# Is my heat-capacity peak due to charging or to faster carriers?

You have a ring whose heat capacity from particle exchange peaks where the dashed curve below does, and you want to know why it isn't at the solid one. The solid curves are calculated for free fermions all moving one way at $10^5$ m/s around a 10 µm ring, with level spacing $\Delta=41.4$ µeV. The dashed curves add a charging energy $e^2/C_g$, where $C_g$ is the ring's capacitance; 200 µeV is a rough estimate for a ring with no gate. $N$ counts extra particles, or missing ones if negative.

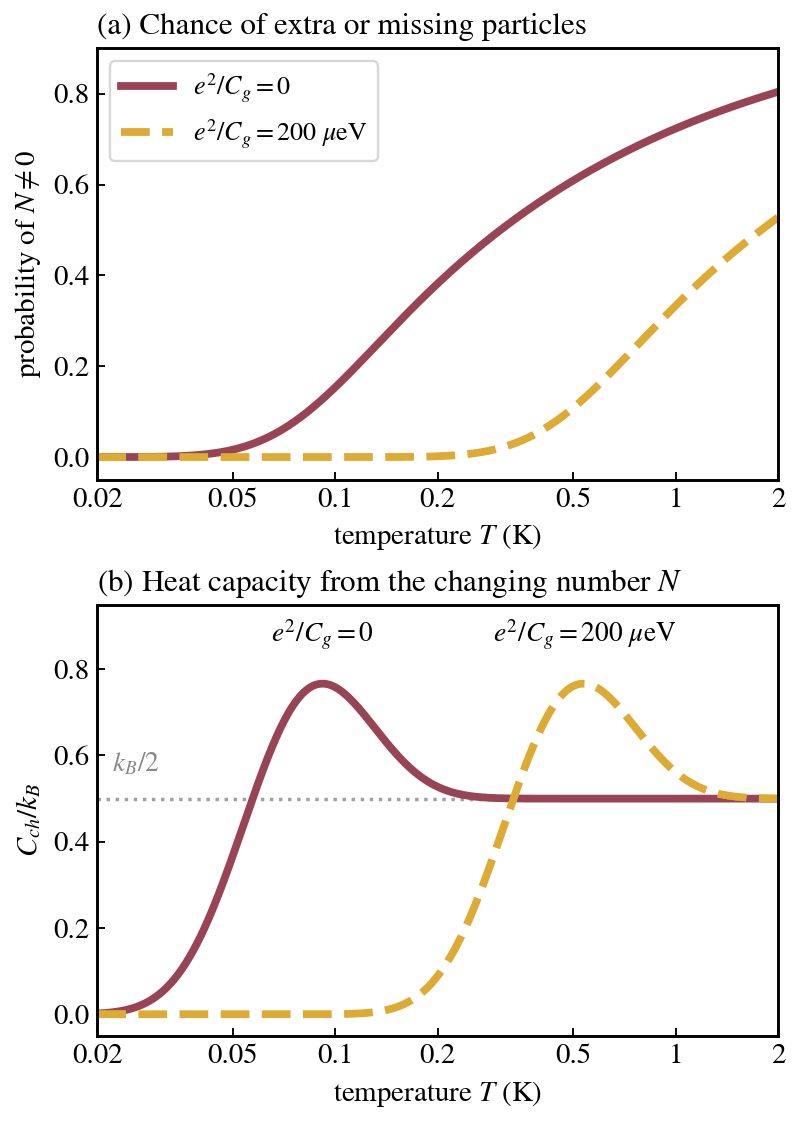

**First, get the number.** In panel (b), read the two peak temperatures and divide the dashed one by the solid one. Multiply $\Delta$ by that ratio and you should land near 240 µeV.

This works because a state with $N$ extra particles costs $AN^2/2$, with

$$A=\Delta+\frac{e^2}{C_g}.$$

Only $A/k_BT$ enters the curves, so changing $A$ slides them along the logarithmic axis without changing their shape. You can check this in panel (a): draw a horizontal line at 0.4 and divide the temperatures where it meets the two curves. You'll get the same ratio, within reading error.

So your peak gives you the sum $A$, but not its parts. Carriers moving at about $5.8\times10^5$ m/s with no charging energy would produce the dashed curves too. Peak height and plateau can't help, and neither can counting particles.

**Then change only one part of the sum.** A different ring length is a poor choice: $\Delta=hv/L$ for speed $v$ and circumference $L$, and in the simple disc estimate $C_g$ grows in proportion to $L$. Both terms then scale as $1/L$, so both explanations predict the same shift.

Put a grounded metal plate near the ring instead, close enough to double $C_g$. The predictions now part:

- **Faster carriers, no charging:** $A$ stays put, and so does the peak.
- **Charging of 200 µeV:** $A$ falls from 241.4 to 141.4 µeV, so every feature moves to 0.586 of its former temperature.

**Choose the temperature before you book the cryostat.** You don't need a new plot for the charging case. To predict the signal at temperature $T$ with the plate in place, read the existing dashed curve at $T/0.586$.

Try 0.20 K. The dashed curve there is your signal without the plate; the same curve at 0.34 K is your signal with it. The second reading is several times the first, so one temperature can settle the matter.

Now try 0.42 K, which looks attractive because the signal is already large. Its partner is 0.72 K. Compare those two heights on the dashed curve: one lies on the rising side of the peak, the other on the falling side, and they are practically equal. At 0.42 K you could double the capacitance, see no change, and wrongly rule out charging. Near 2 K you'd be blind for another reason, since the signal stays on the $k_B/2$ plateau either way.

Two controls matter:

1. Panel (b) shows only the part due to changing $N$. At each plate setting, measure the ring while it exchanges particles with a reservoir, then again with $N$ frozen, and subtract.
2. The plate can shift the ring's potential. Retune it each time so that adding a particle costs as much as removing one; the curves assume that balance.

**If the answer is "a bit of both",** sweep the temperature and find the peak with and without the plate. Call the ratio of the new peak temperature to the old one $r$. Doubling $C_g$ removes half the original charging energy, so

$$\frac{e^2}{C_g}=2(1-r)A,$$

with $A$ and $C_g$ taken before the plate was added. $r=1$ means no charging, and $r=\tfrac12$ would mean that charging supplies all of $A$. For the dashed curve's parameters, $r=0.586$ gives back 200 µeV, and what remains of $A$ is your level spacing.